# Nested dissection cost of a planar power-grid matrix

## The claim and its conventions

A power plane is divided into square cells and modelled as a mesh of $m\times m$ nodes, so $n=m^2$. Each node connects by a positive resistance to its nearest neighbours left, right, above and below. A square strip of sheet resistance $R_s$ has resistance $R_s$ at any cell size. At least one node is also tied through a positive resistance to a fixed supply voltage.

Nodal analysis gives $Gv=i$. An off-diagonal entry of $G$ is minus a branch conductance, or zero where there is no branch. With branch conductances $g_{ij}$ and tie conductances $g_i$,

$$v^{T}Gv=\sum_{\text{branches}}g_{ij}(v_i-v_j)^2+\sum_i g_i v_i^2 .$$

This is positive for every $v\neq0$ because the mesh is connected and has a tie. Hence $G$ is symmetric positive definite, and $G=LDL^T$ can be computed in any node order without pivoting for stability.

**What is counted.** Let $c_v$ be the number of nonzeros in column $v$ of $L$, diagonal included. Eliminating $v$ takes $c_v-1$ divisions, $c_v(c_v-1)/2$ multiplications and as many subtractions. The two totals are therefore

$$Z=\sum_v c_v,\qquad W=\sum_v (c_v-1)(c_v+1)=\sum_v (c_v^2-1).$$

**No accidental zeros.** Eliminating node $k$ replaces $G_{ij}$ by $G_{ij}-G_{ik}G_{kj}/G_{kk}$. The pivot is positive and the two off-diagonal factors are nonpositive, so the subtracted term is nonnegative. Off-diagonal entries can only become more negative. An entry that has become nonzero stays nonzero until it is eliminated.

**The two orders.** Row-by-row order numbers the mesh like lines of text. Nested dissection works on rectangular regions:

1. Take a middle column of the region as a vertical separator.
2. Cut each remaining half with a middle row, called an arm.
3. Treat the four remaining blocks in the same way.
4. Number the four blocks first, then the two arms, then the vertical separator.

The separator and its arms form the *cross* of the region. The whole mesh has depth 0, and its four blocks have depth 1. A side of $s$ nodes loses one node to the cut and leaves pieces of at most $s/2$ nodes. So a region at depth $d$ has sides of at most $\sigma_d=m/2^d$, and there are at most $4^d$ such regions.

The *ports* of a region are the nodes outside it that are direct neighbours of nodes inside. A region with sides $a$ and $b$ has at most $2(a+b)$ ports, since the diagonal corner nodes are not neighbours. Every port lies in the cross of an enclosing region or in the vertical separator of the region being cut, and is numbered after the region itself.

**Result.** As $n$ grows,

| Order | Nonzeros $Z$ | Operations $W$ |
|---|---|---|
| Nested dissection | $O(n\log n)$ | $O(n^{3/2})$ |
| Row by row | $\Theta(n^{3/2})$ | $\Theta(n^2)$ |

Here $O$ denotes an upper bound up to a constant factor, and $\Theta$ denotes both an upper and a lower bound.

## Route 1: fill paths and the distribution of column counts

This route asks how many columns can be long. It uses the fill-path theorem of Rose, Tarjan and Lueker: without accidental zeros, $L_{uv}\neq0$ for $u$ numbered after $v$ exactly when the mesh has a path from $v$ to $u$ whose intermediate nodes are all numbered before $v$. A direct branch is a path with no intermediate nodes.

### Row-by-row order

Take a node $v$ in column $j$ of a row that is neither the first nor the last.

- Each of the $m-j$ nodes to its right in the same row is reached by going up one row, moving right and coming down.
- Each of the $j$ nodes in columns $1,\dots,j$ of the next row is reached by moving left along the current row and stepping down.
- No later node is reached. Its path would have to pass through a node numbered after $v$.

The column has $m$ off-diagonal nonzeros, so $c_v=m+1$. In the first and last rows $c_v\le m+1$, because no path reaches beyond the $m$ nodes that follow $v$. Summing over the $m-2$ middle rows gives lower bounds, and summing over all rows gives upper bounds:

$$(m-2)m(m+1)\le Z_{\rm row}\le m^2(m+1),$$

$$n(n-4)\le W_{\rm row}\le n(n+2\sqrt n).$$

The lower bound on $W_{\rm row}$ is $(m-2)m\,[(m+1)^2-1]=m^2(m^2-4)$. These bounds prove $Z_{\rm row}=\Theta(n^{3/2})$ and $W_{\rm row}=\Theta(n^2)$.

### Nested dissection: the longest column at each depth

Let $v$ lie in the cross of a region $D$ at depth $d$. A fill path from $v$ that leaves $D$ first meets a port. That port is numbered after $v$, so the path must end there. A fill path that stays in $D$ must end at a node numbered after $v$, which is a node of the same cross.

The cross has at most $\sigma_d+2(\sigma_d/2)=2\sigma_d$ nodes, and $D$ has at most $4\sigma_d$ ports. Therefore

$$c_v\le\kappa\sigma_d=\frac{\kappa m}{2^d},\qquad \kappa=6 .$$

### How many columns are long

Let $N(r)$ be the number of columns with $c_v\ge r$. Such a column can occur only at depths with $2^d\le\kappa m/r$. The crosses at depth $d$ contain at most $4^d\cdot2\sigma_d=2m\,2^d$ nodes together. A sum of consecutive powers of 2 starting from 1 is less than twice its last term, so

$$N(r)\le 2m\sum_{2^d\le\kappa m/r}2^d\le\frac{4\kappa n}{r}.$$

Doubling the required column length halves this bound on the number of columns. Also, $N(r)\le n$ for every $r$, and $N(r)=0$ for $r>\kappa m$.

### From the distribution to the totals

A column of length $c_v$ is counted once in each of $N(1),\dots,N(c_v)$. Hence $Z=\sum_{r\ge1}N(r)$. Use $N(r)\le n$ for $r\le4\kappa$ and the other bound beyond that. For $m\ge4$,

$$Z_{\rm nd}\le4\kappa n+4\kappa n\sum_{r=4\kappa+1}^{\kappa m}\frac1r
\le4\kappa n\left(1+\ln\frac m4\right)\le2\kappa\,n\ln n .$$

The middle step bounds the sum by the integral of $1/r$ from $4\kappa$ to $\kappa m$. The last step uses $\ln4>1$ and $\ln m=\tfrac12\ln n$.

For the operations, write $c_v^2=\sum_{r=1}^{c_v}(2r-1)$. Then

$$W_{\rm nd}\le\sum_{r=1}^{\kappa m}(2r-1)N(r)\le\sum_{r=1}^{\kappa m}2r\,\frac{4\kappa n}{r}=8\kappa^2n^{3/2}.$$

The factor $1/r$ produces the logarithm in the storage. In the operation count the weight $2r$ cancels it, and a sum of $\kappa m$ equal terms remains. This proves both nested-dissection bounds.

## Route 2: port reduction and a cost recurrence

This route treats elimination as network reduction. It removes the inside of a block, keeps an equivalent network on its ports, and joins the reduced blocks. It does not use fill paths or the distribution $N(r)$.

### The reduction

Let $E$ be a set of eliminated nodes and $P$ its ports. Block elimination changes the port matrix to

$$S=G_{PP}-G_{PE}\,G_{EE}^{-1}\,G_{EP}.$$

Nodes that are neither in $E$ nor in $P$ keep their original entries. Thus a region, once eliminated, leaves new couplings between its own ports alone.

If $E$ is connected, $G_{EE}$ is an irreducible positive definite matrix with nonpositive off-diagonal entries. By the theorem on irreducible nonsingular M-matrices, every entry of $G_{EE}^{-1}$ is positive. Each port has a branch into $E$, so every pair of ports becomes coupled.

### Row-by-row order as a moving front

Suppose the next node $k$ lies in a row that is neither first nor last. The eliminated nodes $1,\dots,k-1$ form a connected set, and its ports are the $m$ nodes $k,\dots,k+m-1$. These are all coupled to each other. Node $k$ also has its original branch to node $k+m$. Its column therefore holds the diagonal, $m-1$ couplings within the front and one new coupling: $c_k=m+1$.

There are $(m-2)m$ such nodes. In the first and last rows the ports of the eliminated nodes also lie among $k,\dots,k+m-1$, and the original branches from node $k$ to later nodes can lead only to $k+1$ and $k+m$. The off-diagonal nonzeros of its column therefore lie among the $m$ positions $k+1,\dots,k+m$, so $c_k\le m+1$ there too. Summing $c_k$ and $c_k^2-1$ yields orders $m^3=n^{3/2}$ and $m^4=n^2$ from both below and above.

### Cost of one cross

Consider a dense front of $p$ nodes to eliminate and $b$ ports to keep. Its column lengths are $b+p,\,b+p-1,\dots,b+1$. Their sum and the sum of their squares are

$$z(p,b)=pb+\frac{p(p+1)}2,$$

$$w(p,b)=pb^2+bp(p+1)+\frac{p(p+1)(2p+1)}6 .$$

Both increase with $p$ and $b$. Treating every front as dense can only overestimate the cost. So can using $c^2$ in place of $c^2-1$.

Now take a region with sides at most $s$, after its four blocks have been eliminated.

| Step | Fronts | Nodes $p$ at most | Ports $b$ at most |
|---|---|---|---|
| Arms | 2 | $s/2$ | $3s$ |
| Vertical separator | 1 | $s$ | $4s$ |

An arm belongs to a half region with sides at most $s/2$ and $s$, which explains its $3s$ ports. Insert the table in $z$ and $w$ and add:

$$2z\!\left(\tfrac s2,3s\right)+z(s,4s)=As^2+s,\qquad A=\frac{31}{4},$$

$$2w\!\left(\tfrac s2,3s\right)+w(s,4s)=Bs^3+As^2+\frac s3,$$

$$B=\frac23\left[\left(\tfrac72\right)^3-3^3\right]+\frac13\left[5^3-4^3\right].$$

The value of $B$ is 30.92.

### The recurrences

Let $F(s)$ and $T(s)$ be the largest nonzero count and operation count for eliminating a region with both sides at most $s$. A region with a side below one node is empty, so $F(s)=T(s)=0$ for $s<1$. For $s\ge1$,

$$F(s)\le4F(s/2)+As^2+s,$$

$$T(s)\le4T(s/2)+Bs^3+As^2+\frac s3 .$$

**Nonzeros.** Divide by $s^2$ and set $f(s)=F(s)/s^2$:

$$f(s)\le f(s/2)+A+\frac1s .$$

Start at $s=m$ and halve until $s<1$. This takes $K=\lfloor\log_2m\rfloor+1$ steps, so $2^K\le2m$. Adding the steps gives

$$F(m)\le m^2\left[AK+\frac{2^K-1}{m}\right]<n(AK+2).$$

Since $K\le\tfrac12\log_2n+1$, this is $O(n\log n)$.

**Operations.** Divide by $s^3$ and set $t(s)=T(s)/s^3$:

$$t(s)\le\tfrac12t(s/2)+B+\frac As+\frac1{3s^2}.$$

The same $K$ steps now carry weights $2^{-d}$. The three source terms sum to at most $2B$, $AK/m$ and $2/(3m)$. Therefore

$$T(m)\le2B\,n^{3/2}+\left(AK+\tfrac23\right)n=O(n^{3/2}).$$

The recurrence shows where the bounds come from. Each depth contributes the same leading amount $An$ to the nonzero bound, and the $K$ equal contributions make the logarithm. For operations, depth $d$ contributes the leading amount $Bn^{3/2}/2^d$, so each depth adds half as much as the one above it.

## The bounds for a package power plane

The largest square mesh with at most 10⁵ nodes has $m=$ 316, hence $n=$ 99856 and $K=$ 9. The counts depend on the mesh and the order, so no value of sheet resistance is needed.

| Bound | Nonzeros | Operations |
|---|---|---|
| Nested dissection, Route 1, at most | 1.38 × 10⁷ | 9.09 × 10⁹ |
| Nested dissection, Route 2, at most | 7.16 × 10⁶ | 1.96 × 10⁹ |
| Row by row, at least | 3.15 × 10⁷ | 9.97 × 10⁹ |

Both routes put nested dissection below row-by-row order in storage and in operations at this size. Route 2 gives the tighter bounds here. Dividing the lower row-by-row bound by the upper Route 2 bound gives 4.39 for nonzeros and 5.09 for operations. The true savings are at least these quotients.

The plot below shows the three operation bounds, each divided by the number of nodes $n$, against the mesh side $m$, with the package plane at $m=$ 316 marked. The row-by-row lower bound rises more steeply than both nested-dissection upper bounds. It crosses the Route 2 bound on a much smaller mesh, but passes the Route 1 bound only shortly before the marked size.

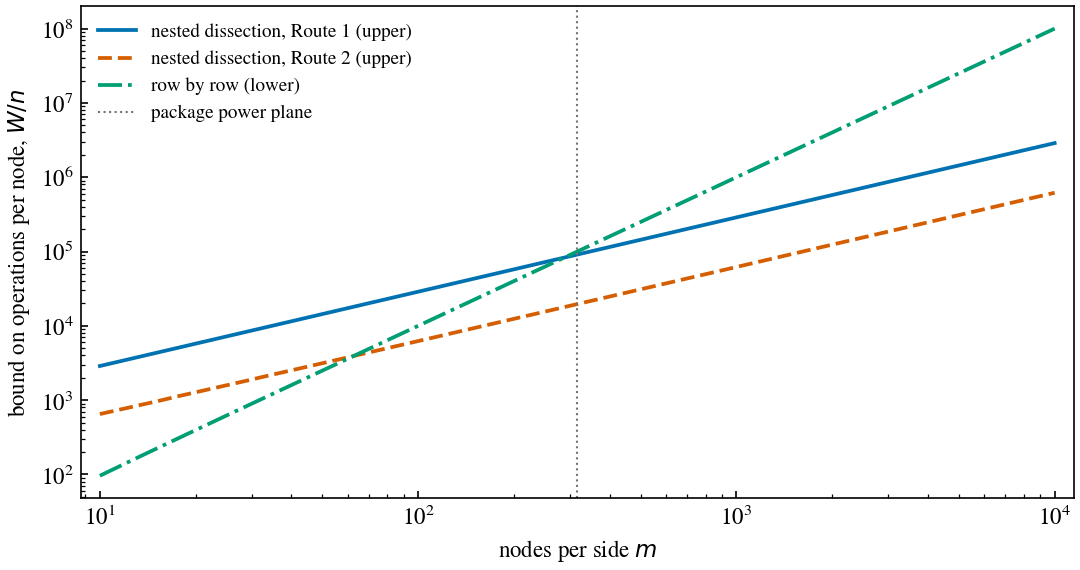

At 8 bytes per stored value, and with one MB taken as a million bytes, the values of the nested-dissection factor need at most 57.3 MB. Those of the row-by-row factor need at least 252 MB. Index storage is not included in either figure.

Halving the cell pitch of a large mesh multiplies $n$ by 4. The leading operation bound for nested dissection then grows by $4^{3/2}=8$, while the leading row-by-row count grows by $4^2=16$.

## What each route assumes

**Both routes** assume a square mesh with nearest-neighbour branches, positive conductances and at least one supply tie. They count the arithmetic of a sparse $LDL^T$ factorisation. The cost of finding the order, moving data and solving with the finished factors is outside the count.

**Route 1** assumes the fill-path theorem. For nested dissection it needs two geometric facts: a column at depth $d$ has length at most proportional to $m/2^d$, and the crosses at that depth contain at most a number of nodes proportional to $m2^d$. The order of nodes within one cross does not enter. The explicit bound $2\kappa n\ln n$ assumes $m\ge4$.

**Route 2** assumes the block-elimination formula and bounds each front by a dense matrix. It needs the stated order within a cross, with arms before the vertical separator, to obtain $A$ and $B$. It gives every region the full number of ports, even along the edge of the plane, which keeps the result an upper bound. The M-matrix theorem enters in the row-by-row lower bound, where the front must be shown to be full.